\section{Interstitial screening by a carbon-rich epitaxial layer}

Consider a Si:C barrier of thickness $d$ below an implant-damaged surface. Silicon interstitials released by the damage enter the barrier from above, diffuse, and are captured by carbon. The fraction of the entering flux that leaves through the lower face measures how well the barrier screens the layers beneath it.

\subsection{Model and result}

The coordinate $x$ points down, from $x=0$ at the upper face of the barrier to $x=d$ at the lower face. The concentration of free interstitials is $C$, their diffusivity is $D$, and the flux $J=-D\,dC/dx$ is positive downward. All quantities are uniform in the plane of the layer.

The carbon atoms are immobile and have density $N$. In this model an interstitial whose centre comes within the capture radius $r$ of a carbon atom is captured at once and for good. The density of unfilled traps stays at $N$. The lower face is a perfect sink: each interstitial that arrives there is removed, so that $C(d)=0$.

The transmitted fraction is defined with the net flux entering the barrier in the denominator:
\begin{equation}
F=\frac{J(d)}{J(0)} .
\label{eq:def}
\end{equation}
The result is
\begin{equation}
F=\frac{1}{\cosh(d/L)},\qquad L=\frac{1}{\sqrt{4\pi rN}} .
\label{eq:result}
\end{equation}
The diffusivity cancels. A faster interstitial crosses the layer sooner, but it also meets carbon sooner, in the same proportion.

Two derivations follow. The first balances concentrations and fluxes in the steady state. The second follows single interstitials and averages their survival over the time they need to cross.

\subsection{First derivation: concentration and flux}

\subsubsection*{Capture by one carbon atom}

Place one carbon atom at the origin and let $\rho$ be the distance from it. Far from the atom the interstitial concentration is $C$; at the capture radius it is zero. In the steady state the local concentration $c(\rho)$ obeys
\begin{equation}
\frac{1}{\rho^2}\frac{d}{d\rho}\left(\rho^2\frac{dc}{d\rho}\right)=0,
\qquad c(r)=0,\qquad c(\infty)=C .
\label{eq:radial}
\end{equation}
One integration gives $\rho^2\,dc/d\rho=$ constant. A second integration with the two boundary values gives
\begin{equation}
c(\rho)=C\left(1-\frac{r}{\rho}\right).
\label{eq:cloud}
\end{equation}
The number of interstitials captured per unit time is the inward flux times the area of the capture sphere:
\begin{equation}
4\pi r^2D\left.\frac{dc}{d\rho}\right|_{\rho=r}=4\pi rDC .
\label{eq:smol}
\end{equation}
The rate grows with $r$ and not with $r^2$, because the concentration gradient at the sphere is $C/r$ and so weakens as the sphere grows.

\subsubsection*{Balance in the layer}

With $N$ carbon atoms per unit volume that capture independently, the loss per unit volume and time is $4\pi rDNC$. Define $L$ by $1/L^2=4\pi rN$; the loss is then $DC/L^2$. In the steady state the flux falls with depth at this rate, $dJ/dx=-DC/L^2$. Inserting $J=-D\,dC/dx$ gives
\begin{equation}
\frac{d^2C}{dx^2}=\frac{C}{L^2}.
\label{eq:ode}
\end{equation}
The general solution is a sum of $\cosh[(d-x)/L]$ and $\sinh[(d-x)/L]$. The sink condition $C(d)=0$ removes the first term, so that, with a constant $B$ set by the supply,
\begin{equation}
C(x)=B\sinh\frac{d-x}{L},\qquad
J(x)=\frac{DB}{L}\cosh\frac{d-x}{L}.
\label{eq:profile}
\end{equation}

\subsubsection*{Transmitted fraction}

At the two faces the flux is
\begin{equation}
J(0)=\frac{DB}{L}\cosh\frac{d}{L},\qquad J(d)=\frac{DB}{L}.
\label{eq:faces}
\end{equation}
Their ratio is Eq.~(\ref{eq:result}). The constant $B$ cancels, so the strength of the supply need not be known.

The difference $J(0)-J(d)$ must equal the number captured in the layer per unit area and time. Integrating the loss confirms this:
\begin{equation}
\int_0^d\frac{DC}{L^2}\,dx=\frac{DB}{L}\left(\cosh\frac{d}{L}-1\right)=J(0)-J(d).
\label{eq:balance}
\end{equation}

\subsection{Second derivation: survival during transit}

\subsubsection*{From flux to single interstitials}

In the steady state the profile inside the barrier is fixed by the net influx $J(0)$ and by the sink. To see this, take two supplies with equal $J(0)$. The difference of their profiles has no influx at the upper face and is zero at the sink, while trapping removes it everywhere in between. In the steady state it must therefore vanish.

The real supply may thus be replaced by a simpler one with the same net influx: interstitials are released at $x=0$, and the upper face is closed to their return. Each of them then ends in a trap or in the sink. $F$ is the probability that it ends in the sink.

\subsubsection*{Rate of capture from the swept volume}

Let an interstitial start at distance $R>r$ from a carbon atom, and let $p(R,t)$ be the probability that it has come within $r$ by time $t$. As a function of the starting point, $p$ obeys the diffusion equation
\begin{equation}
\frac{\partial p}{\partial t}=\frac{D}{R}\frac{\partial^2(Rp)}{\partial R^2},
\qquad p(r,t)=1,\qquad p(R,0)=0 ,
\label{eq:hit}
\end{equation}
and it tends to zero for large $R$. The product $Rp$ obeys the one-dimensional diffusion equation with the fixed value $r$ at $R=r$. Hence
\begin{equation}
p(R,t)=\frac{r}{R}\,\mathrm{erfc}\,\frac{R-r}{\sqrt{4Dt}} .
\label{eq:erfc}
\end{equation}

Now let the carbon atoms be placed at random with density $N$, with none within $r$ of the starting point. For a path that is not stopped by capture, the mean number of carbon atoms reached by time $t$ is
\begin{equation}
M(t)=N\int_r^\infty 4\pi R^2\,p(R,t)\,dR .
\label{eq:Mint}
\end{equation}
Substitute $R=r+y$ and use $\int_0^\infty\mathrm{erfc}(y/a)\,dy=a/\sqrt{\pi}$ and $\int_0^\infty y\,\mathrm{erfc}(y/a)\,dy=a^2/4$ with $a=\sqrt{4Dt}$. The result is
\begin{equation}
M(t)=N\left(4\pi rDt+8r^2\sqrt{\pi Dt}\right).
\label{eq:M}
\end{equation}
The ratio of the second term to the first is $2r/\sqrt{\pi Dt}$, which tends to zero at long times. The first term then sets a constant rate
\begin{equation}
K=4\pi rDN=\frac{D}{L^2}.
\label{eq:K}
\end{equation}

The quantity $M/N$ is the mean volume swept by a sphere of radius $r$ that moves with the interstitial, apart from the sphere at the start. For random placement, a path that sweeps a volume $V$ meets no carbon with probability $e^{-NV}$. This derivation replaces $V$ for each path by the long-time mean $4\pi rDt$. The probability of surviving for a time $t$ is then $e^{-Kt}$.

\subsubsection*{Distribution of transit times}

Next, remove the carbon and ask how long an interstitial released at $x=0$ takes to reach $x=d$. Its position has a probability density $q(x,t)$ that obeys $\partial q/\partial t=D\,\partial^2q/\partial x^2$. The closed upper face requires $\partial q/\partial x=0$ at $x=0$, and the sink requires $q=0$ at $x=d$. The functions $\cos(b_nx/d)$ with
\begin{equation}
b_n=\left(n+\frac12\right)\pi,\qquad n=0,1,2,\ldots
\label{eq:bn}
\end{equation}
satisfy both conditions. Their squares integrate to $d/2$ over the layer, so a unit release at $x=0$ has the expansion
\begin{equation}
q(x,t)=\frac{2}{d}\sum_{n=0}^\infty\cos\frac{b_nx}{d}\;e^{-b_n^2Dt/d^2}.
\label{eq:q}
\end{equation}
The density of transit times is the outflow $-D\,\partial q/\partial x$ at $x=d$. With $\sin b_n=(-1)^n$ it is
\begin{equation}
f(t)=\frac{2D}{d^2}\sum_{n=0}^\infty(-1)^n\,b_n\,e^{-b_n^2Dt/d^2}.
\label{eq:f}
\end{equation}

\subsubsection*{Average survival}

An interstitial with transit time $t$ gets through with probability $e^{-Kt}$. Averaging over the transit times, with $z=d/L$ and therefore $K=z^2D/d^2$, gives
\begin{equation}
F=\int_0^\infty e^{-Kt}f(t)\,dt
=\sum_{n=0}^\infty\frac{2(-1)^nb_n}{b_n^2+z^2}.
\label{eq:sum}
\end{equation}
For integration from a small time $t_0>0$ the series may be integrated term by term. Each term then carries a factor $e^{-(b_n^2+z^2)Dt_0/d^2}$, which decreases with $n$. The series in Eq.~(\ref{eq:sum}) converges, so by Abel's test the limit $t_0\to0$ may be taken term by term.

The sum follows from the poles of $1/\cosh s$ in the complex plane. They lie at $s=\pm ib_n$ and have residues $\mp i(-1)^n$. Integrate $1/[(s-z)\cosh s]$ around the square with sides on $\mathrm{Re}\,s=\pm m\pi$ and $\mathrm{Im}\,s=\pm m\pi$, with $m$ an integer. On the horizontal sides $|\cosh s|=\cosh(\mathrm{Re}\,s)$, whose reciprocal has a finite integral, while $1/|s-z|$ tends to zero as $m$ grows. On the vertical sides $|\cosh s|\ge\sinh m\pi$. The contour integral therefore vanishes as $m\to\infty$, and so does the sum of all residues:
\begin{equation}
\frac{1}{\cosh z}=\sum_{n=0}^\infty(-1)^n\left(\frac{-i}{z-ib_n}+\frac{i}{z+ib_n}\right)
=\sum_{n=0}^\infty\frac{2(-1)^nb_n}{b_n^2+z^2}.
\label{eq:ml}
\end{equation}
The right-hand side is the sum in Eq.~(\ref{eq:sum}). Hence $F=1/\cosh(d/L)$, with the same $L$ as before.

\subsection{What each route assumes}

Both routes use the model stated at the start: constant $D$, immobile carbon, permanent capture, a fixed density of unfilled traps, no other loss of interstitials inside the barrier, and a perfect sink at the lower face. Both also apply the capture rate of an unbounded medium throughout the layer, which presumes $r\ll d$.

The first route assumes in addition:
\begin{itemize}
\item The flux is steady.
\item The concentration around each carbon atom has settled to Eq.~(\ref{eq:cloud}).
\item The atoms capture independently, and the far concentration in Eq.~(\ref{eq:cloud}) equals the layer average $C(x)$. This presumes $r\ll N^{-1/3}$.
\end{itemize}

The second route assumes in addition:
\begin{itemize}
\item The carbon atoms are placed at random, without correlation.
\item The volume swept by each path may be replaced by the mean $4\pi rDt$. This presumes transit times long compared with $r^2/D$ and leaves out the differences in swept volume between paths of equal duration.
\end{itemize}

The second route does not need a steady supply once the upper face is closed: each released interstitial has the same chance $F$, whenever it starts. The first route reaches a pulse as well. Integrate the time-dependent balance over a pulse that begins and ends with an empty layer. The time derivative drops out, and the time integral of $C$ obeys Eq.~(\ref{eq:ode}). In this case $F$ is the ratio of the total numbers that leave and enter, with returns through the upper face subtracted from the number that enters.

\subsection{A worked barrier}

Take a barrier of thickness 100 nm with a carbon density of 10¹⁸ cm$^{-3}$. The capture radius is an assumed parameter, $r=$ 0.5 nm, so the numbers below belong to the model. Equation~(\ref{eq:result}) gives
\begin{itemize}
\item decay length $L=$ 12.6 nm,
\item scaled thickness $d/L=$ 7.93,
\item transmitted fraction $F=$ 7.22 × 10⁻⁴.
\end{itemize}

\subsubsection*{Checking the premises}

The capture radius is 0.0500 of the mean spacing $N^{-1/3}$, which supports independent capture.

For the second route, the relevant time is the mean transit time of the survivors. Since $F$ is the average of $e^{-Kt}$, this time is
\begin{equation}
t_s=-\frac{d\ln F}{dK}=\frac{dL}{2D}\tanh\frac{d}{L}.
\label{eq:ts}
\end{equation}
At $t=t_s$ the second term of Eq.~(\ref{eq:M}) is 0.0225 of the first. The diffusivity cancels here too.

Trap filling is greatest at the upper face, where $C$ is greatest. From Eq.~(\ref{eq:profile}), the capture rate per unit volume there is $J(0)\tanh(d/L)/L$. If a net number $Q$ of interstitials per unit area has entered, and each capture fills one trap, the filled fraction at the upper face is
\begin{equation}
\theta=\frac{Q}{NL}\tanh\frac{d}{L}.
\label{eq:fill}
\end{equation}
For an assumed $Q=$ 10¹¹ cm$^{-2}$ this is $\theta=$ 0.0793. The condition for a fixed trap density is thus $Q\ll NL$ for a barrier with $d\gg L$. It is stricter than $Q\ll Nd$, because the captures crowd into the upper part of the layer.

\subsubsection*{Sensitivity to the capture radius}

Differentiating Eq.~(\ref{eq:result}) gives
\begin{equation}
\frac{d\ln F}{d\ln r}=\frac{d\ln F}{d\ln N}=-\frac{d}{2L}\tanh\frac{d}{L}.
\label{eq:sens}
\end{equation}
Here the value is −3.96. Doubling $r$ lowers $F$ from 7.22 × 10⁻⁴ to 2.71 × 10⁻⁵. The assumed capture radius therefore weighs heavily on the predicted leakage of a thick barrier.

\subsubsection*{Choosing the thickness or the carbon density}

For a target fraction $F_t$, inversion of Eq.~(\ref{eq:result}) gives the thickness at fixed $N$, or the density at fixed $d$:
\begin{equation}
d_t=L\,\mathrm{arcosh}\frac{1}{F_t},\qquad
N_t=\frac{1}{4\pi rd^2}\left(\mathrm{arcosh}\frac{1}{F_t}\right)^2 .
\label{eq:design}
\end{equation}
With $F_t=$ 0.01, the model asks for a thickness of 66.8 nm at the stated carbon density, or for a density of 4.47 × 10¹⁷ cm$^{-3}$ at the stated thickness.

The transmitted fraction falls slowly at first and then almost exponentially with thickness, and a larger capture radius makes the fall steeper, so that the target is met by a thinner barrier. The curves in the figure give $F$ from Eq.~(\ref{eq:result}) at a fixed carbon density of 10¹⁸ cm$^{-3}$ for $r=$ 0.25, 0.5 and 1 nm, and the horizontal line marks $F_t=$ 0.01.

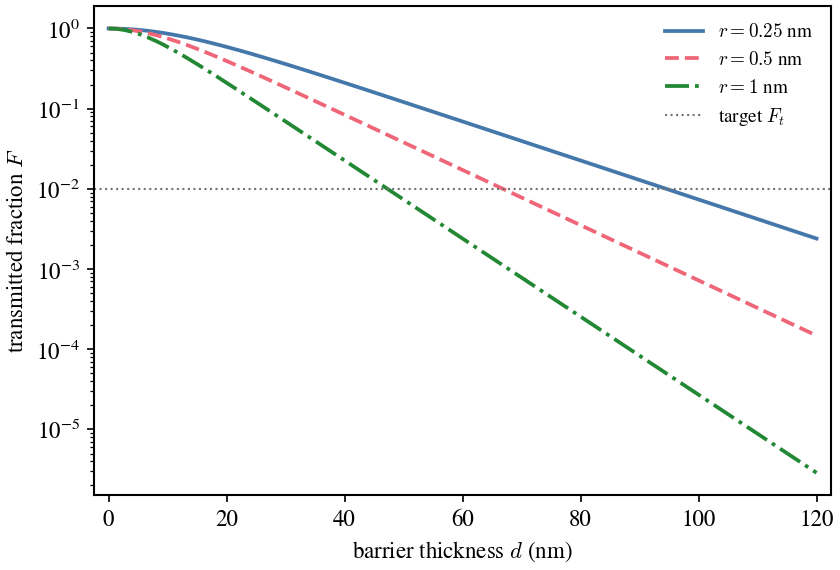

\subsubsection*{Comparing with a carbon-free layer}

$F$ compares the flux out of the barrier with the flux into the same barrier. A different question is how much carbon reduces the flux to the sink when the damage holds the concentration at the upper face at a fixed value $C_0$. With carbon, Eq.~(\ref{eq:profile}) gives $B=C_0/\sinh(d/L)$. Without carbon the profile is linear and the flux is $DC_0/d$. The ratio of the two fluxes at the sink is
\begin{equation}
G=\frac{d/L}{\sinh(d/L)} .
\label{eq:G}
\end{equation}
For the worked barrier $G=$ 0.00572, which is 7.93 times $F$. The two measures differ because carbon also steepens the profile at the upper face and so draws more interstitials into the barrier. A leakage figure must therefore state whether its reference is the flux entering the barrier or the flux through a carbon-free layer.